ENCOUNTERS OF A TRACER WITH SHORT-LIVED SURFACE VACANCIES: MARGIN COMMENTS

The result. A tracer exchanges places with one vacancy several times in a bunch, called an encounter. The number of exchanges is geometrically distributed with mean n = 1/(1 − p), where p is the chance that an exchange is followed by another with the same vacancy. With jump length l, correlation factor f, mean time τ per exchange and d dimensions,

⟨R²⟩ = f n l²,  τ_enc = n τ,  D* = ⟨R²⟩/(2d τ_enc) = f l²/(2d τ).

The model. An indium atom sits in the top layer of Cu(100), a square net, so d = 2. A vacancy swaps with each neighbouring Cu atom at rate ν and with the tracer at rate wν. It is lost at rate κ and created uniformly, so that a fraction x ≪ 1 of sites is vacant. Different vacancies act independently.

[1] On “geometrically distributed”.
After every exchange the vacancy is a nearest neighbour of the tracer. By symmetry p is the same for all four positions, hence P(k) = (1 − p)pᵏ⁻¹ for k = 1, 2, ...

[2] On “n = G”.
Let G be the mean number of visits of a random walk to its starting site, the start included. If w = 1 and κ = 0, then p = 1 − 1/G and n = G. In three dimensions Watson's integrals give 1.345 (fcc), 1.393 (bcc) and 1.516 (sc), and 2d = 6. On the square net G diverges as κ → 0, so the loss of vacancies sets n.

[3] On “⟨R²⟩ = f n l²”.
Let c be the mean cosine between one jump and the next, with zero entered if no next exchange occurs. Jump i occurs with probability pⁱ⁻¹, and its mean scalar product with jump i + m is then cᵐl². Summing over all pairs gives

⟨R²⟩ = l² n (1 + 2c + 2c² + ...) = l² n (1 + c)/(1 − c).

Thus f = (1 + c)/(1 − c).

[4] Dimensional analysis.
The data are l, ν, wν, κ and x. Hence ⟨R²⟩/l² depends on w and κ/ν alone, and D*/(νl²) is x times another function of the same two numbers. Useful forms of κ/ν are the loss probability per step, ε = κ/(4ν + κ), the survival probability z = 1 − ε, and the root-mean-square range λ of a free vacancy, λ² = l²z/ε = 4νl²/κ.

[5] How w enters.
Switch the exchange off and let t₊ be the mean total time the vacancy spends on the four neighbour sites, having started on one. Let t₋ be the time on the starting site minus the time on the opposite one. Exchange adds a loss rate wν on all four sites, so

p = wνt₊/(1 + wνt₊),  −c = wνt₋/(1 + wνt₋).

With A = νt₊ and B = νt₋ this becomes

n = 1 + wA,  1/f = 1 + 2wB,  ⟨R²⟩/l² = (1 + wA)/(1 + 2wB).

[6] A and B from the plain walk.
At w = 1 the vacancy performs an ordinary walk. Let G(r) be the sum over k of zᵏ times the probability of displacement r after k steps. Define

K(m) = ∫₀^(π/2) dθ/√(1 − m sin²θ),  E(m) = ∫₀^(π/2) √(1 − m sin²θ) dθ,
g = (2/π)K(z²),  e = (2/π)E(z²).

Then G(0,0) = g. From G(0,0) = 1 + zG(1,0) and p = G(1,0)/G(0,0),

A = p/(1 − p) = (g − 1)/(1 − εg).

For c, paths through the tracer's site reach the front and back neighbours equally often and cancel, which leaves c = −(z/4)[G(0,0) − G(2,0)]. In diagonal coordinates the walk is two independent one-dimensional walks, so G(1,1) = (2/z² − 1)g − 2e/z². The step equation G(1,0) = (z/4)[G(0,0) + G(2,0) + 2G(1,1)] then gives

G(0,0) − G(2,0) = 4(1 − e)/z²,  c = −(1 − e)/z,
B = −c/(1 + c) = (1 − e)/(z − 1 + e).

[7] Long-lived vacancies, ε → 0.
Put L = ln(8/ε). Expanding K and E about m = 1 gives

A = L/π − 1 + ε[L²/π² − (L + 1)/(2π)] + ...
2B = π − 2 − (πε/2)(L + 1 − π) + ...

The number of exchanges grows logarithmically with λ, while f tends to 1/[1 + w(π − 2)], which is 1/(π − 1) = 0.467 for w = 1.

[8] Short-lived vacancies, z → 0.
Only the immediate return matters at first order: A ≈ B ≈ z/4. For wz ≪ 1,

⟨R²⟩/l² ≈ 1 − wz/4.

A second exchange lowers ⟨R²⟩ here, because it undoes the first.

[9] The crossover in vacancy range.
By [5], ⟨R²⟩ exceeds l² exactly when A > 2B, whatever the value of w > 0. The difference A − 2B is negative for small z and tends to +∞ as ε → 0, so it vanishes in between. A root lies at ε = 0.0148, or λ = 8.15 l. The leading terms of [7] alone give ε = 8 exp[−π(π − 1)] = 0.00958.

[10] Small and large w.
At fixed ε,

w → 0: ⟨R²⟩/l² ≈ 1 + w(A − 2B),
w → ∞: ⟨R²⟩/l² ≈ A/(2B) − (A − 2B)/(4B²w).

The mean number of exchanges reaches 2 at w = 1/A, and f falls to 1/2 at w = 1/(2B). When A > 2B, the first crossover comes at the smaller w. Beyond both, n still rises but ⟨R²⟩ levels off, since the added exchanges mostly retrace one another.

How far must a vacancy range before an encounter carries the tracer further than a single jump, and does the answer depend on w? The plot shows ⟨R²⟩/l² from [5] against λ/l, with w held fixed along each curve. All four curves pass through 1 at the crossover of [9], λ = 8.15 l; a larger w lowers ⟨R²⟩ to the left of it and raises it to the right, where the curves for the two largest w lie close together.

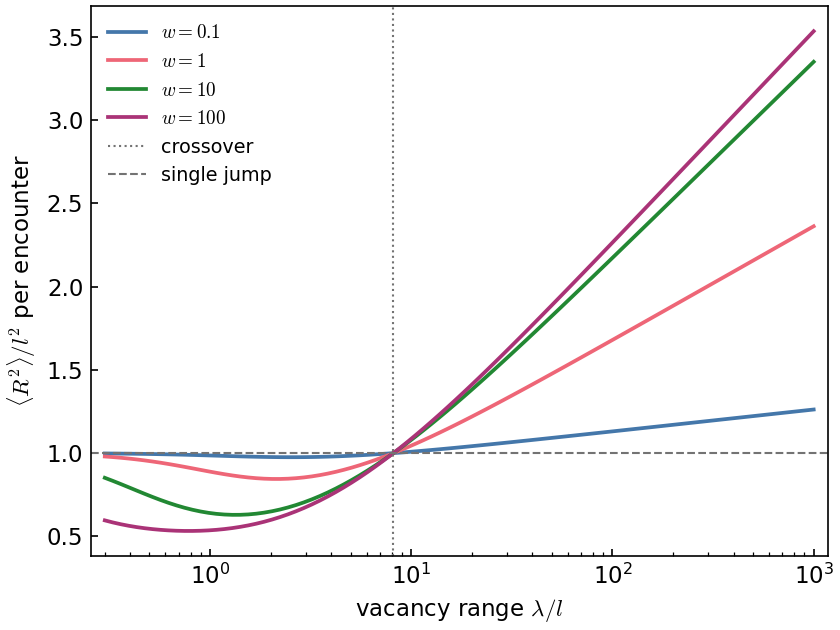

[11] On “D* = ⟨R²⟩/(4τ_enc)”.
Each neighbour site of the tracer is vacant with probability x, so 1/τ = 4wνx and

D* = wνxl²/(1 + 2wB).

For 2wB ≪ 1 this is wνxl²(1 − 2wB). For 2wB ≫ 1 it is [νxl²/(2B)][1 − 1/(2wB)], independent of w to leading order. A has cancelled: the factor n, with the logarithm of [7], multiplies both the mean-square jump and the interval between encounters.

[12] When encounters stay separate.
After a first exchange the vacancy lives for a mean time 1/κ. The mean number of new encounters begun in that time is

s = 1/(κτ_enc) = wxλ²/(n l²).

An encounter ends at the latest when its vacancy is lost, so s ≪ 1 is sufficient for separation; s reaches 1 at x = n l²/(wλ²).

[13] What a sequence of images resolves.
Let images be taken at intervals t ≫ 1/κ. The number of encounters per interval is Poisson distributed with mean μ = t/τ_enc. Intervals with at least one encounter have mean-square displacement

⟨R²⟩ μ/(1 − e^(−μ)) ≈ ⟨R²⟩(1 + μ/2) for μ ≪ 1, and ≈ μ⟨R²⟩ for μ ≫ 1.

Intervals with an encounter therefore mostly contain just one, and show its net displacement, when 1/κ ≪ t ≪ τ_enc. The crossover to merged jumps is at t = τ_enc.

[14] Numbers for a model In/Cu(100) surface.
Assumed parameters: l = 0.25 nm, λ = 50 nm, ν = 10⁸ s⁻¹, x = 10⁻⁹ and w = 10. They give ε = 2.50 × 10⁻⁵, A = 3.04 and 2B = 1.14. The crossovers in w lie at 0.329 and 0.876. Three further values of w, also assumed, show the levelling off:

w = 0.1: n = 1.30, f = 0.898, ⟨R²⟩/l² = 1.17
w = 1: n = 4.04, f = 0.467, ⟨R²⟩/l² = 1.88
w = 10: n = 31.4, f = 0.0806, ⟨R²⟩/l² = 2.53
w = 100: n = 305, f = 0.00869, ⟨R²⟩/l² = 2.65
w → ∞: ⟨R²⟩/l² = 2.66

For w = 10 the root-mean-square jump is 0.397 nm, the encounter interval is τ_enc = 7.84 s, and D* = 0.00504 nm² s⁻¹. The mean vacancy life is 1/κ = 1.00 × 10⁻⁴ s. With one image every 1 s, μ = 0.128, so t lies inside the window of [13]. The number of [12] is s = 1.28 × 10⁻⁵, and it would reach 1 at x = 7.84 × 10⁻⁵.